# Two-current resistivity with spin mixing

In a ferromagnetic film the current is carried by two spin populations in parallel. Each has its own resistivity, and spin-flip scattering passes momentum between them. This page derives the total resistivity

$$
\rho=\frac{\rho_\uparrow\rho_\downarrow+\rho_m(\rho_\uparrow+\rho_\downarrow)}{\rho_\uparrow+\rho_\downarrow+4\rho_m}
$$

from a kinetic equation, then evaluates it for a model of a Co film between 10 K and 400 K.

## Conventions

- The index $\sigma$ is $\uparrow$ or $\downarrow$, and $-\sigma$ is the opposite spin. The spin axis is the magnetisation direction.
- The electron charge is $-e$ with $e>0$. The field $E$ and all currents point along $x$, in the film plane.
- $\rho_\sigma$ is the resistivity of one spin channel on its own. Two equal, unmixed channels of resistivity $\rho_\uparrow$ therefore give a total of $\rho_\uparrow/2$.
- $\rho_m$ is the spin-mixing resistivity, defined in step 2.

## Premises

1. **Uniform steady state.** The film has one magnetisation direction. The field and the distribution functions $f_\sigma(\mathbf k)$ are uniform in space and constant in time. Scattering at surfaces and grain boundaries is included in the relaxation times below.
2. **Equal bands.** Both spin populations have the same parabolic band with effective mass $m^*$, the same equilibrium distribution $f_0(\mathbf k)$ and hence the same equilibrium density $n_s$. The ferromagnetism enters through unequal relaxation times.
3. **Spin-conserving scattering.** It relaxes $f_\sigma$ towards $f_0$ with a constant time $\tau_\sigma$.
4. **Spin mixing.** An electron can flip its spin while keeping its wavevector $\mathbf k$ and its energy. The rate constant $1/\tau_m$ is the same for both flip directions and for all $\mathbf k$.

## Step 1: the kinetic equation

Consider the flips at a given $\mathbf k$. Electrons leave state $\sigma$ at the rate $f_\sigma(1-f_{-\sigma})/\tau_m$, since the final state must be empty. They arrive at the rate $f_{-\sigma}(1-f_\sigma)/\tau_m$. The net change is

$$
\frac{f_{-\sigma}(1-f_\sigma)-f_\sigma(1-f_{-\sigma})}{\tau_m}
=-\frac{f_\sigma-f_{-\sigma}}{\tau_m},
$$

because the products $f_\sigma f_{-\sigma}$ cancel.

The force on an electron is $-eE$, so $\hbar\,dk_x/dt=-eE$. In the steady state the Boltzmann equation reads

$$
-\frac{eE}{\hbar}\frac{\partial f_\sigma}{\partial k_x}
=-\frac{f_\sigma-f_0}{\tau_\sigma}-\frac{f_\sigma-f_{-\sigma}}{\tau_m}.
$$

**The densities stay equal.** Integrate this equation over all $\mathbf k$. The left side vanishes because $f_\sigma\to0$ at large $|\mathbf k|$. With $\delta_\sigma=n_\sigma-n_s$ for the change in density, what remains is

$$
\frac{\delta_\sigma}{\tau_\sigma}+\frac{\delta_\sigma-\delta_{-\sigma}}{\tau_m}=0
\qquad(\sigma=\uparrow,\downarrow).
$$

The determinant of these two linear equations is

$$
\frac{1}{\tau_\uparrow\tau_\downarrow}+\frac{1}{\tau_m}\left(\frac1{\tau_\uparrow}+\frac1{\tau_\downarrow}\right)>0 .
$$

Hence $\delta_\uparrow=\delta_\downarrow=0$, and both populations keep the density $n_s$ when the current flows.

## Step 2: from distributions to currents

The current density of one spin population is

$$
j_\sigma=-e\int\frac{d^3k}{(2\pi)^3}\,v_x f_\sigma,\qquad v_x=\frac{\hbar k_x}{m^*}.
$$

Multiply the kinetic equation by $v_x$ and integrate over $\mathbf k$. On the left, integrate by parts. The boundary term vanishes, and $\partial v_x/\partial k_x=\hbar/m^*$, so

$$
-\frac{eE}{\hbar}\int\frac{d^3k}{(2\pi)^3}\,v_x\frac{\partial f_\sigma}{\partial k_x}
=\frac{eE}{\hbar}\,\frac{\hbar}{m^*}\,n_s=\frac{e n_s E}{m^*}.
$$

On the right, $f_0$ is even in $\mathbf k$ and $v_x$ is odd, so $f_0$ contributes nothing. The other integrals are currents divided by $-e$:

$$
\frac{e n_s E}{m^*}=\frac1e\left(\frac{j_\sigma}{\tau_\sigma}+\frac{j_\sigma-j_{-\sigma}}{\tau_m}\right).
$$

Define

$$
\rho_\sigma=\frac{m^*}{n_s e^2\tau_\sigma},\qquad
\rho_m=\frac{m^*}{n_s e^2\tau_m}.
$$

Multiplying by $m^*/(e n_s)$ then gives the two channel equations

$$
E=\rho_\uparrow j_\uparrow+\rho_m(j_\uparrow-j_\downarrow),
$$

$$
E=\rho_\downarrow j_\downarrow+\rho_m(j_\downarrow-j_\uparrow).
$$

The mixing terms have opposite signs in the two equations. They act as a drag that slows the faster population and speeds up the slower one.

## Step 3: solving for the total resistivity

In matrix form,

$$
\begin{pmatrix}\rho_\uparrow+\rho_m&-\rho_m\\-\rho_m&\rho_\downarrow+\rho_m\end{pmatrix}
\begin{pmatrix}j_\uparrow\\j_\downarrow\end{pmatrix}
=E\begin{pmatrix}1\\1\end{pmatrix}.
$$

The determinant is

$$
\Delta=(\rho_\uparrow+\rho_m)(\rho_\downarrow+\rho_m)-\rho_m^2
=\rho_\uparrow\rho_\downarrow+\rho_m(\rho_\uparrow+\rho_\downarrow).
$$

It is positive for positive channel resistivities, so the solution is unique. Cramer's rule gives

$$
j_\uparrow=\frac{\rho_\downarrow+2\rho_m}{\Delta}E,\qquad
j_\downarrow=\frac{\rho_\uparrow+2\rho_m}{\Delta}E.
$$

The total current density is $j=j_\uparrow+j_\downarrow$, so

$$
j=\frac{\rho_\uparrow+\rho_\downarrow+4\rho_m}{\Delta}E .
$$

With $\rho=E/j$ this is the stated result:

$$
\boxed{\;\rho=\frac{\rho_\uparrow\rho_\downarrow+\rho_m(\rho_\uparrow+\rho_\downarrow)}{\rho_\uparrow+\rho_\downarrow+4\rho_m}\;}
$$

The same solution gives the spin polarisation of the current,

$$
P=\frac{j_\uparrow-j_\downarrow}{j}=\frac{\rho_\downarrow-\rho_\uparrow}{\rho_\uparrow+\rho_\downarrow+4\rho_m}.
$$

At fixed, unequal channel resistivities, a larger $\rho_m$ gives a smaller $|P|$.

## Step 4: limits and the direction of change

**No mixing.** For $\rho_m\to0$,

$$
\rho\to\rho_0=\frac{\rho_\uparrow\rho_\downarrow}{\rho_\uparrow+\rho_\downarrow},
$$

which is the rule for two parallel conductors.

**Strong mixing.** For $\rho_m\gg\rho_\uparrow+\rho_\downarrow$, the terms with $\rho_m$ dominate the numerator and the denominator, so

$$
\rho\to\frac{\rho_\uparrow+\rho_\downarrow}{4}.
$$

The factor 4 can be read from the channel equations. Adding them cancels the mixing terms:

$$
2E=\rho_\uparrow j_\uparrow+\rho_\downarrow j_\downarrow .
$$

Strong mixing forces $P\to0$, so each channel carries $j/2$. Then $2E=(\rho_\uparrow+\rho_\downarrow)j/2$, which gives the limit again.

**Between the limits.** Differentiating the boxed formula gives

$$
\frac{\partial\rho}{\partial\rho_m}
=\frac{(\rho_\uparrow+\rho_\downarrow)^2-4\rho_\uparrow\rho_\downarrow}{(\rho_\uparrow+\rho_\downarrow+4\rho_m)^2}
=\frac{(\rho_\uparrow-\rho_\downarrow)^2}{(\rho_\uparrow+\rho_\downarrow+4\rho_m)^2}\ge0 .
$$

Mixing therefore raises the resistivity if the channels differ. If $\rho_\uparrow=\rho_\downarrow$, the derivative is zero and $\rho=\rho_\uparrow/2$ for any $\rho_m$.

The increase over the unmixed value is

$$
\rho-\rho_0=\frac{\rho_m(\rho_\uparrow-\rho_\downarrow)^2}{(\rho_\uparrow+\rho_\downarrow)(\rho_\uparrow+\rho_\downarrow+4\rho_m)} .
$$

To obtain it, put the difference over the common denominator. The numerator becomes $\rho_m(\rho_\uparrow+\rho_\downarrow)^2-4\rho_m\rho_\uparrow\rho_\downarrow$, which equals $\rho_m(\rho_\uparrow-\rho_\downarrow)^2$.

## Step 5: a second route through the dissipated power

Multiply the first channel equation by $j_\uparrow$ and the second by $j_\downarrow$, then add:

$$
Ej=\rho_\uparrow j_\uparrow^2+\rho_\downarrow j_\downarrow^2+\rho_m(j_\uparrow-j_\downarrow)^2 .
$$

This is the power dissipated per volume. Mixing conserves the total momentum of the two populations, yet it contributes to the dissipation when their currents differ.

Now fix $j$ and treat the split as free. Write $j_\uparrow=j(1+p)/2$ and $j_\downarrow=j(1-p)/2$. The right side divided by $j^2$ is

$$
w(p)=\frac14\left[\rho_\uparrow+\rho_\downarrow-2p(\rho_\downarrow-\rho_\uparrow)+p^2(\rho_\uparrow+\rho_\downarrow+4\rho_m)\right].
$$

This is an upward parabola in $p$. Its minimum lies at $p=(\rho_\downarrow-\rho_\uparrow)/(\rho_\uparrow+\rho_\downarrow+4\rho_m)$, which is the polarisation $P$ of step 3. The minimum value is

$$
w(P)=\frac{\rho_\uparrow+\rho_\downarrow}{4}-\frac{(\rho_\downarrow-\rho_\uparrow)^2}{4(\rho_\uparrow+\rho_\downarrow+4\rho_m)} .
$$

Over the common denominator $4(\rho_\uparrow+\rho_\downarrow+4\rho_m)$ the numerator is $4\rho_\uparrow\rho_\downarrow+4\rho_m(\rho_\uparrow+\rho_\downarrow)$, so $w(P)=\rho$. The current thus splits so that the dissipation at fixed total current is least.

## Step 6: which spin flips belong in $\rho_m$

Premise 4 lets the flipped electron keep its wavevector. Suppose that a second flip process, with rate $1/\tau_f$, sends the electron into a random direction at the same energy. Its collision term is

$$
-\frac{f_\sigma-\langle f_{-\sigma}\rangle}{\tau_f},
$$

where $\langle\cdot\rangle$ is the average over directions at fixed energy. This average is even in $\mathbf k$, so it drops out when multiplied by $v_x$ and integrated. The process adds

$$
\rho_f=\frac{m^*}{n_s e^2\tau_f}
$$

to both $\rho_\uparrow$ and $\rho_\downarrow$ and leaves $\rho_m$ unchanged.

The two kinds of flip act differently when they become strong. With $\rho_m=0$, the total is

$$
\rho=\frac{(\rho_\uparrow+\rho_f)(\rho_\downarrow+\rho_f)}{\rho_\uparrow+\rho_\downarrow+2\rho_f},
$$

which grows as $\rho_f/2$ for large $\rho_f$. Momentum-conserving flips lead to the finite limit $(\rho_\uparrow+\rho_\downarrow)/4$ instead. The quantity $\rho_m$ therefore measures the exchange of momentum between the channels, and a spin-flip rate alone does not fix it.

## Numerical illustration: a model Co film from 10 K to 400 K

All resistivity parameters here are assumed, so the results describe the model film. The unit is Ω nm, with 1 µΩ cm = 10 Ω nm.

**Channel resistivities.** Each is an assumed residual part plus a phonon part:

$$
\rho_\sigma(T)=\rho_{\sigma,\mathrm{res}}+\rho_{\sigma,\mathrm{ph}}\,\frac{g(T)}{g(T_h)},\qquad
g(T)=\left(\frac{T}{\Theta}\right)^5\int_0^{\Theta/T}\frac{x^5\,dx}{4\sinh^2(x/2)} .
$$

The function $g$ is the Bloch–Grüneisen profile, taken here as the assumed temperature dependence. The reference temperature is $T_h$ = 400 K and the assumed Debye temperature is $\Theta$ = 400 K.

| Assumed parameter | Spin up (Ω nm) | Spin down (Ω nm) |
|---|---|---|
| Residual part | 40 | 200 |
| Phonon part at $T_h$ | 80 | 240 |

**Mixing resistivity.** It is assumed to follow $\rho_m(T)=\rho_{m,h}(T/T_h)^2$ with an assumed $\rho_{m,h}$ = 80 Ω nm.

**Evaluation at the upper temperature.** The channel resistivities are 120 Ω nm and 440 Ω nm. Without mixing they give $\rho_0$ = 94.3 Ω nm. The denominator $\rho_\uparrow+\rho_\downarrow+4\rho_m$ is 880 Ω nm, and the increase from step 4 is 16.6 Ω nm. The sum is $\rho$ = 111 Ω nm.

$\rho_m$ is varied in the plot of the total resistivity, with the channel resistivities held at $\rho_\uparrow$ = 120 Ω nm and $\rho_\downarrow$ = 440 Ω nm. The curve rises from the unmixed value $\rho_0$ and levels off at the strong-mixing limit of 140 Ω nm. The model film, at $\rho_m$ = 80 Ω nm, lies on the rise between the two limits.

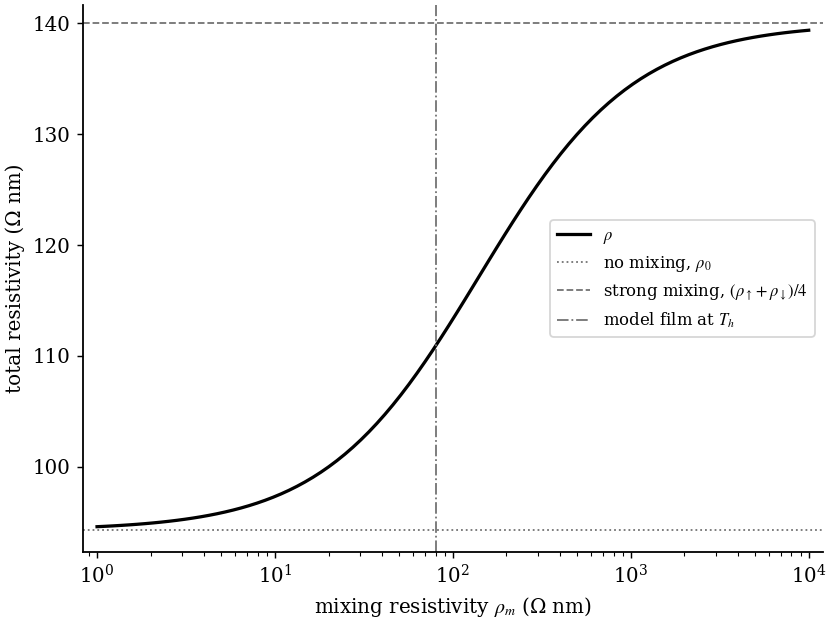

The same formulas give the full table, with resistivities in Ω nm:

| $T$ (K) | $\rho_\uparrow$ | $\rho_\downarrow$ | $\rho_m$ | $\rho_0$ | $\rho$ | $P$ |
|---|---|---|---|---|---|---|
| 10 | 40.0 | 200 | 0.0500 | 33.3 | 33.4 | 0.666 |
| 100 | 49.7 | 229 | 5 | 40.9 | 42.8 | 0.600 |
| 300 | 97.5 | 373 | 45 | 77.3 | 88.4 | 0.423 |
| 400 | 120 | 440 | 80 | 94.3 | 111 | 0.364 |

Between the end temperatures the model resistivity rises by 77.6 Ω nm. The unmixed value $\rho_0$ rises by 61.0 Ω nm, so the change in $\rho-\rho_0$ supplies 21.4 % of the total rise. Over the same interval the current polarisation falls from 0.666 to 0.364. With $\rho_m$ set to zero at 400 K it would be 0.571.